# The driven Morse oscillator as a pendulum, and the overlap of resonances

## The smallest model

**Student:** A field tuned to a vibration pumps energy into it. Why should that look like a pendulum, which gives back whatever it takes?

**Lecturer:** Because the frequency of the vibration changes as it absorbs, so it slips out of phase with the field. Take one classical, non-rotating bond with reduced mass $\mu$, extension $x$ and momentum $p_x$. Give it a Morse potential and a dipole $qx$, and apply an infrared field of amplitude $F$ and angular frequency $\Omega$ along the bond:

$$H=\frac{p_x^2}{2\mu}+D\left(1-e^{-\beta x}\right)^2-qFx\cos\Omega t. \tag{1}$$

All the parameters are positive. Put $\omega_0=\beta\sqrt{2D/\mu}$. Without the field, a bound orbit of energy $H_0=D(1-\sigma^2)$, with $0<\sigma\le1$, is

$$e^{\beta x}=\frac{1-\sqrt{1-\sigma^2}\,\cos\theta}{\sigma^2},\qquad \dot\theta=\omega=\sigma\omega_0, \tag{2}$$

as substitution into the energy shows. The action $I$ obeys $dH_0/dI=\omega$ and vanishes at the bottom of the well. Integration gives $\sigma=1-I/I_D$, where $I_D=2D/\omega_0$ is the action at dissociation, and therefore

$$H_0(I)=\omega_0I+\tfrac12GI^2,\qquad G=-\frac{\omega_0^2}{2D}. \tag{3}$$

The frequency $\omega=\omega_0+GI$ falls linearly with the action.

**Student:** That settles the free motion. But the field couples to $x$, and by (2) that is a logarithm. I see no pendulum in it.

**Lecturer:** Expand it. With $r(I)=\sqrt{I/(2I_D-I)}$, the numerator in (2) is proportional to $1-2r\cos\theta+r^2$, whose logarithm is $-2\sum_{n\ge1}(r^n/n)\cos n\theta$. If $\bar x(I)$ is the mean extension, the coupling becomes

$$-qF\bar x\cos\Omega t+\frac{qF}{\beta}\sum_{n\ge1}\frac{r^n}{n}\left[\cos(n\theta-\Omega t)+\cos(n\theta+\Omega t)\right]. \tag{4}$$

For $\Omega<\omega_0$ the phase $\theta-\Omega t$ is stationary at the resonant action $I_r=(\omega_0-\Omega)/|G|$. There every other phase in (4) turns at a rate of at least $\Omega$. Our model keeps the stationary term and freezes its amplitude at $I_r$:

$$H=H_0(I)+V\cos(\theta-\Omega t),\qquad V=\frac{qF\,r(I_r)}{\beta}. \tag{5}$$

**Student:** So you have changed the problem.

**Lecturer:** Yes, by two premises: one Fourier term, and a constant amplitude. We shall solve (5) with no further approximation, and then work out the small parameter behind each premise.

## Solution in closed form

**Lecturer:** Go to the rotating variables $\psi=\theta-\Omega t$ and $p=I-I_r$. This canonical transformation adds $-\Omega p$ to the Hamiltonian, which cancels the term linear in $p$ because $\omega(I_r)=\Omega$. Since (3) is quadratic, dropping the constant $H_0(I_r)$ leaves

$$\mathcal H=\tfrac12Gp^2+V\cos\psi \tag{6}$$

with no remainder. The time has disappeared, so $\mathcal H$ is conserved.

**Student:** Your $G$ is negative. That is a pendulum of negative mass. Can it be stable?

**Lecturer:** Hamilton's equations are $\dot\psi=Gp$ and $\dot p=V\sin\psi$. Together they give

$$\ddot\psi=-\omega_L^2\sin\psi,\qquad \omega_L=\sqrt{|GV|}. \tag{7}$$

So $\psi=0$, $p=0$ is stable, and $\omega_L$ is the frequency of small librations about it. The negative sign makes this point a maximum of $\mathcal H$, with value $V$. The saddle lies at $\psi=\pi$, $p=0$, with $\mathcal H=-V$. Orbits with $-V<\mathcal H\le V$ are trapped: their phase stays locked to the field. They fill an island bounded by the separatrix $\mathcal H=-V$, which is

$$p=\pm w\cos\frac\psi2,\qquad w=2\sqrt{|V/G|}. \tag{8}$$

**Student:** Why a square root? I would expect the response to be linear in the field.

**Lecturer:** The width comes from a balance between $|G|p^2/2$ and the cosine term, which ranges from $-V$ to $V$, so it grows as $\sqrt F$. If you set $G=0$ in (6), the phase stays fixed and, unless $\sin\psi=0$, $p$ changes linearly in time without bound. That is the steady pumping you began with, and the anharmonicity is what stops it.

For a trapped orbit of any size, put $\kappa=\tfrac12(1-\mathcal H/V)$. Then $\dot\psi^2=4\omega_L^2[\kappa-\sin^2(\psi/2)]$, and the substitution $\sin(\psi/2)=\sqrt\kappa\,\sin u$ turns this into $\dot u=\omega_L\sqrt{1-\kappa\sin^2u}$. The libration frequency is therefore

$$\omega_{\rm lib}=\frac{\pi\omega_L}{2\mathcal K(\kappa)},\qquad \mathcal K(\kappa)=\int_0^{\pi/2}\frac{du}{\sqrt{1-\kappa\sin^2u}}. \tag{9}$$

It falls from $\omega_L$ at the centre to zero at the separatrix, where $\kappa=1$.

Finally, integrating (8) over $-\pi<\psi<\pi$ gives the island an area $8w$. The semiclassical rule of one state per area $2\pi\hbar$ assigns it

$$N=\frac{8w}{2\pi\hbar}=\frac{8}{\pi\hbar}\sqrt{|V/G|} \tag{10}$$

trapped states.

## Numbers and a quantum count

**Student:** Does such an island hold any states at all in something as light as HF?

**Lecturer:** Give the bond the masses of H and F, 1.008 and 18.998 amu. I shall quote energies divided by $hc$ and angular frequencies divided by $2\pi c$, both in cm⁻¹. For the rest, assume round parameters: 4000 cm⁻¹ for $\omega_0$, 50000 cm⁻¹ for $D$, and 0.3 elementary charges for $q$. The results belong to this model and are not properties of the real molecule.

Then $\beta$ is 21.3 nm⁻¹, $I_D/\hbar$ is 25, and $\hbar^2|G|$ is 160 cm⁻¹. Put the resonance at $I_r=\hbar(v_r+\tfrac12)$ with $v_r$ = 10, which requires a drive at 2320 cm⁻¹ and makes $r$ equal to 0.516.

With a field of 5 V/nm, $V$ is 293 cm⁻¹ and $\omega_L$ is 216 cm⁻¹. The half-width is 2.70 $\hbar$. The island thus runs from 7.80 $\hbar$ to 13.2 $\hbar$, inside the bound range, and $N$ is 3.44.

**Student:** That is a small number, and it isn't an integer. Why should I trust an area there?

**Lecturer:** Test it on the quantum version of (5). The bound Morse levels are $E_v=H_0\big(\hbar(v+\tfrac12)\big)$ for $v+\tfrac12<I_D/\hbar$, here $v=0,\dots,24$. Let $e^{i\theta}$ raise $v$ by one within this set. In the rotating frame the Hamiltonian is a tridiagonal matrix,

$$\mathcal H_{vv}=\tfrac12G\hbar^2(v-v_r)^2,\qquad \mathcal H_{v,v+1}=\mathcal H_{v+1,v}=\tfrac12V. \tag{11}$$

Call an eigenstate trapped if its eigenvalue lies above the separatrix value $-V$. Diagonalisation at three fields gives:

| $F$ (V/nm) | $w/\hbar$ | $N$ from (10) | Eigenvalues above $-V$ |
|---|---|---|---|
| 1 | 1.21 | 1.54 | 1 |
| 5 | 2.70 | 3.44 | 3 |
| 10 | 3.83 | 4.87 | 5 |

In each row the area and the count differ by less than one state.

**Student:** And the level spacing? It ought to be $\hbar\omega_L$.

**Lecturer:** At 5 V/nm the two highest eigenvalues are 195 cm⁻¹ apart, which is less than $\hbar\omega_L$. But these states lie away from the centre of the island: their mean eigenvalue corresponds to $\kappa$ = 0.342. At that $\kappa$, equation (9) gives 195 cm⁻¹, which differs from the quantum spacing by 0.5 percent.

## The general statement

**Student:** The example is rigged, because its $H_0$ is quadratic. What survives for several coupled modes?

**Lecturer:** Take actions $\mathbf I$, angles $\boldsymbol\theta$ and a smooth $H_0(\mathbf I)$ with frequencies $\boldsymbol\omega=\partial H_0/\partial\mathbf I$. Let $\mathbf m$ be a vector of coprime integers with $\mathbf m\cdot\boldsymbol\omega(\mathbf I_r)=0$. Suppose the coupling is a small factor times a fixed smooth function, that it contains one resonant term $V_{\mathbf m}(\mathbf I)\cos(\mathbf m\cdot\boldsymbol\theta)$, and that its other terms turn fast and are averaged away.

Hamilton's equations then move $\mathbf I$ along $\mathbf m$, so we write $\mathbf I=\mathbf I_r+\mathbf m\,p$. The phase $\psi=\mathbf m\cdot\boldsymbol\theta$ obeys $\dot\psi=\mathbf m\cdot\partial H/\partial\mathbf I=\partial H/\partial p$, and $\dot p=-\partial H/\partial\psi$, so the two are conjugate. In the Taylor expansion of $H_0$ the linear term $p\,\mathbf m\cdot\boldsymbol\omega$ vanishes. Apart from a constant,

$$H=\tfrac12Gp^2+V\cos\psi+O(p^3)+O(Vp),\qquad G=\sum_{i,j}m_i\frac{\partial^2H_0}{\partial I_i\,\partial I_j}m_j, \tag{12}$$

with $G$ and $V=V_{\mathbf m}$ evaluated at $\mathbf I_r$ and both taken to be nonzero.

Inside the island $p$ is of order $\sqrt{|V/G|}$. The pendulum terms are then of order $|V|$ and the remainders of order $|V|^{3/2}$, so the pendulum is the limit of weak coupling. A shift of $\psi$ by $\pi$ reverses the sign of $V$, so the formulas for $\omega_L$, $w$ and $N$ hold for either sign of $G$ and $V$. Here $N$ counts states at fixed values of the conserved combinations of actions. For two modes with $\mathbf m=(1,-2)$ the conserved combination is $2I_1+I_2$, and libration is a periodic flow in which the second mode gains twice the action that the first loses.

**Student:** But we had one mode and a field, not two modes.

**Lecturer:** Treat $\Omega t$ as a second angle with action $J$, and add $\Omega J$ to $H_0$. Our resonance is then $\mathbf m=(1,-1)$, and (12) returns the $G$ of (3). The cubic remainder is zero for the Morse oscillator.

The other remainder is the change of amplitude that we froze. To first order, its relative size at the edge of the island is

$$w\,\frac{d\ln r}{dI}\bigg|_{I_r}=\frac{I_Dw}{I_r(2I_D-I_r)},$$

which is 16 percent at 5 V/nm. The averaging premise compares the libration with the slowest discarded phase, and that ratio, $\omega_L/\Omega$, is 0.093. Both parameters are proportional to $\sqrt F$.

## Two resonances

**Student:** Your pendulum conserves $\mathcal H$, so its motion is regular. Where would chaos come from?

**Lecturer:** From a second resonance, which ends that conservation. Add a second colour at angular frequency $\Omega+\nu$, with $\nu>0$, and keep its resonant term with a constant amplitude $W>0$. In the same rotating frame,

$$H=\tfrac12Gp^2+V\cos\psi+W\cos(\psi-\nu t). \tag{13}$$

Acting alone, the new term would give a pendulum centred at $Gp=\nu$, with half-width $2\sqrt{W/|G|}$. The two centres are $\delta I=\nu/|G|$ apart. Chirikov's overlap parameter compares the half-widths $w_1$ and $w_2$ of the isolated islands with that distance:

$$s=\frac{w_1+w_2}{\delta I},\qquad s=\frac{4\omega_L}{\nu}\quad\text{for }W=V. \tag{14}$$

His criterion takes $s=1$, where the isolated separatrices touch, as the estimate for the onset of chaotic passage from one resonance to the other.

Choose $\nu$ to be 960 cm⁻¹, so that $\delta I$ is 6.0 $\hbar$, and adjust the second field to keep $W=V$. At 5 V/nm, $s$ is 0.902. Since $s$ grows as $\sqrt F$, the islands touch at 6.15 V/nm.

**Student:** Do I need a second colour? Equation (4) already has other terms.

**Lecturer:** You can use those too. The term $n=2$ is resonant where $\omega=\Omega/2$, at the action $I^*=(\omega_0-\Omega/2)/|G|$, here 17.75 $\hbar$. It has $\mathbf m=(2,-1)$, so (12) gives the curvature $4G$, and its amplitude is $V^*=qF\,r(I^*)^2/2\beta$. Because $I$ changes by $2p$, its half-width in $I$ is $2\sqrt{V^*/|G|}$, which is 1.98 $\hbar$ at 5 V/nm. Its overlap parameter with our first island is 0.646, and it reaches one at 12.0 V/nm.

**Student:** I still object. You drew each separatrix with the other term switched off. Is the motion really regular until they touch?

**Lecturer:** No. Take (13) with $W\ll V$, and follow the branch of the separatrix that faces the second resonance. By (7) it is $\psi=2\arctan(\sinh\tau)$, with $\tau=\omega_L(t-t_0)$ and $t_0$ the time of passage through $\psi=0$. The pendulum energy (6) now changes at the rate $W\dot\psi\sin(\psi-\nu t)$. To first order in $W$, one passage changes it by

$$\delta\mathcal H=-WM(\lambda)\sin\nu t_0,\qquad \lambda=\nu/\omega_L,$$

$$M(\lambda)=\int_{-\infty}^{\infty}\frac{2\cos(\psi-\lambda\tau)}{\cosh\tau}\,d\tau=2\pi\lambda^2\left[\frac1{\cosh(\pi\lambda/2)}+\frac1{\sinh(\pi\lambda/2)}\right]. \tag{15}$$

The two terms are the Fourier integrals that result from inserting $\cos\psi=2/\cosh^2\tau-1$ and $\sin\psi=2\sinh\tau/\cosh^2\tau$.

Since $M$ is positive, $\delta\mathcal H$ has simple zeros as a function of $t_0$. By Melnikov's theorem the separatrix then splits for sufficiently small $W$, and there are chaotic orbits near it, whatever the spacing of the resonances. The spacing sets the size of the energy change. At $\lambda=4$, where equal islands would touch, $M$ is 0.751. At twice that spacing it is 0.00561. So the criterion concerns the spreading of chaos between resonances, and chaotic orbits can exist before the islands touch.

## A comb of resonances

**Student:** Then $s=1$ is a guess. Can you check it against anything rigorous?

**Lecturer:** Yes, in a model with infinitely many colours $\Omega+j\nu$, one for each integer $j$, all in phase and all with amplitude $V$. For this model let $p$ range over the whole real line. With $T=2\pi/\nu$, Poisson's summation formula gives

$$V\sum_j\cos(\psi-j\nu t)=VT\cos\psi\sum_l\delta(t-lT).$$

The comb is a train of kicks, one every 34.7 fs for our spacing. Each kick adds $VT\sin\psi$ to $p$, and between kicks $\psi$ advances by $GTp$. Put $y=GTp$ and $\phi=\psi+\pi$, both taken just before a kick. With $G<0$ this gives the standard map,

$$y_{l+1}=y_l+K\sin\phi_l,\qquad \phi_{l+1}=\phi_l+y_{l+1},\qquad K=|GV|T^2. \tag{16}$$

The resonances lie at $y=2\pi j$, and each isolated island has the half-width $|G|Tw=2\sqrt K$. Neighbours touch when $4\sqrt K=2\pi$. Thus

$$K=\frac{\pi^2}{4}s^2,\qquad\text{and overlap occurs at }K=\frac{\pi^2}{4}, \tag{17}$$

which is 2.47.

**Student:** That is the same guess in new variables. What actually stops an orbit from wandering?

**Lecturer:** A barrier: a closed invariant curve that winds once around the cylinder of $\phi$ and $y$. An orbit that starts below it stays below it. By the Kolmogorov–Arnold–Moser theorem, barriers exist for sufficiently small $K$.

The map (16) is an area-preserving twist map whose kick has zero mean, so two theorems of Birkhoff apply. Every barrier is the graph $y=Y(\phi)$ of a Lipschitz function. And if there is no barrier, some orbits cross any given interval of $y$.

Suppose a barrier exists, and let $\phi$ run over the real line. On the barrier the next angle is $g(\phi)=\phi+Y(\phi)+K\sin\phi$ and the previous one is $g^{-1}(\phi)=\phi-Y(\phi)$. Both functions are increasing and Lipschitz, and their sum is

$$g(\phi)+g^{-1}(\phi)=2\phi+K\sin\phi. \tag{18}$$

**Student:** You don't know $Y$, though. How can that restrict $K$?

**Lecturer:** Through the slopes. Let $L\ge1$ be the least upper bound of the slopes of all chords of $g$ and $g^{-1}$. The chord slopes of one function are the reciprocals of those of the other, so all of them lie between $1/L$ and $L$.

On short chords around $\phi=\pi$, the slope of the right side of (18) tends to $2-K$, while the left side has a slope of at least $2/L$. Next take chords on which one of the two slopes approaches $L$. The other is at least $1/L$, and the slope of the right side is at most $2+K$. Hence

$$\frac2L\le2-K,\qquad L+\frac1L\le2+K.$$

The first inequality requires $K<2$ and $L\ge2/(2-K)$. Since $L+1/L$ increases for $L\ge1$, the second then requires

$$\frac2{2-K}+\frac{2-K}2-(2+K)=\frac32\,\frac{K(K-4/3)}{2-K}\le0.$$

So a barrier implies $K\le4/3$.

**Student:** Then the barriers are gone before the islands touch.

**Lecturer:** They are. None remains for $K>4/3$, which by (17) means for $s$ above 0.735. The criterion identifies the right control parameter, since the map depends on $G$, $V$ and $\nu$ through $s$ alone. But it overestimates the coupling at which the last barrier disappears, by a factor of at least $3\pi^2/16$, or 1.85.

In our model, with $V$ tied to $F$ by (5), the islands touch at 6.15 V/nm, whereas no barrier survives above 3.32 V/nm. At 5 V/nm, $s$ is 0.902 and $K$ is 2.01. The isolated islands still leave a gap, and yet some orbits of the comb model pass from one resonance to the next.

The comb's curve of $s$ against $F$, drawn at fixed $v_r$ = 10 and $\nu$ = 960 cm⁻¹, crosses the bound 0.735 well before it reaches one. Between these two crossings the isolated islands are still apart, but no barrier remains. The lower curve, for the $n=1$ and $n=2$ islands of a single colour, also grows as $\sqrt F$ and reaches one only at 12.0 V/nm; we have derived no barrier bound for that case.

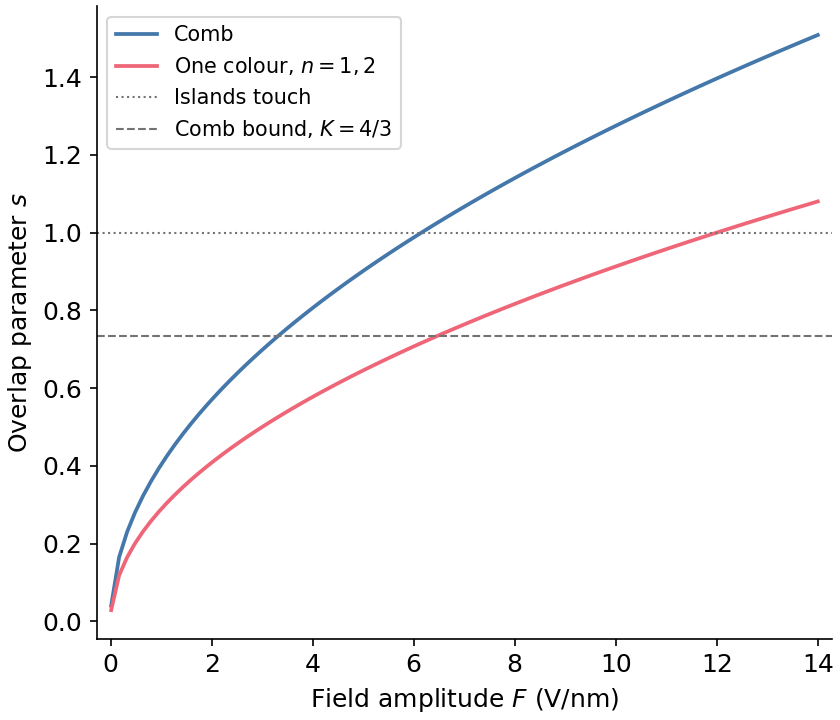

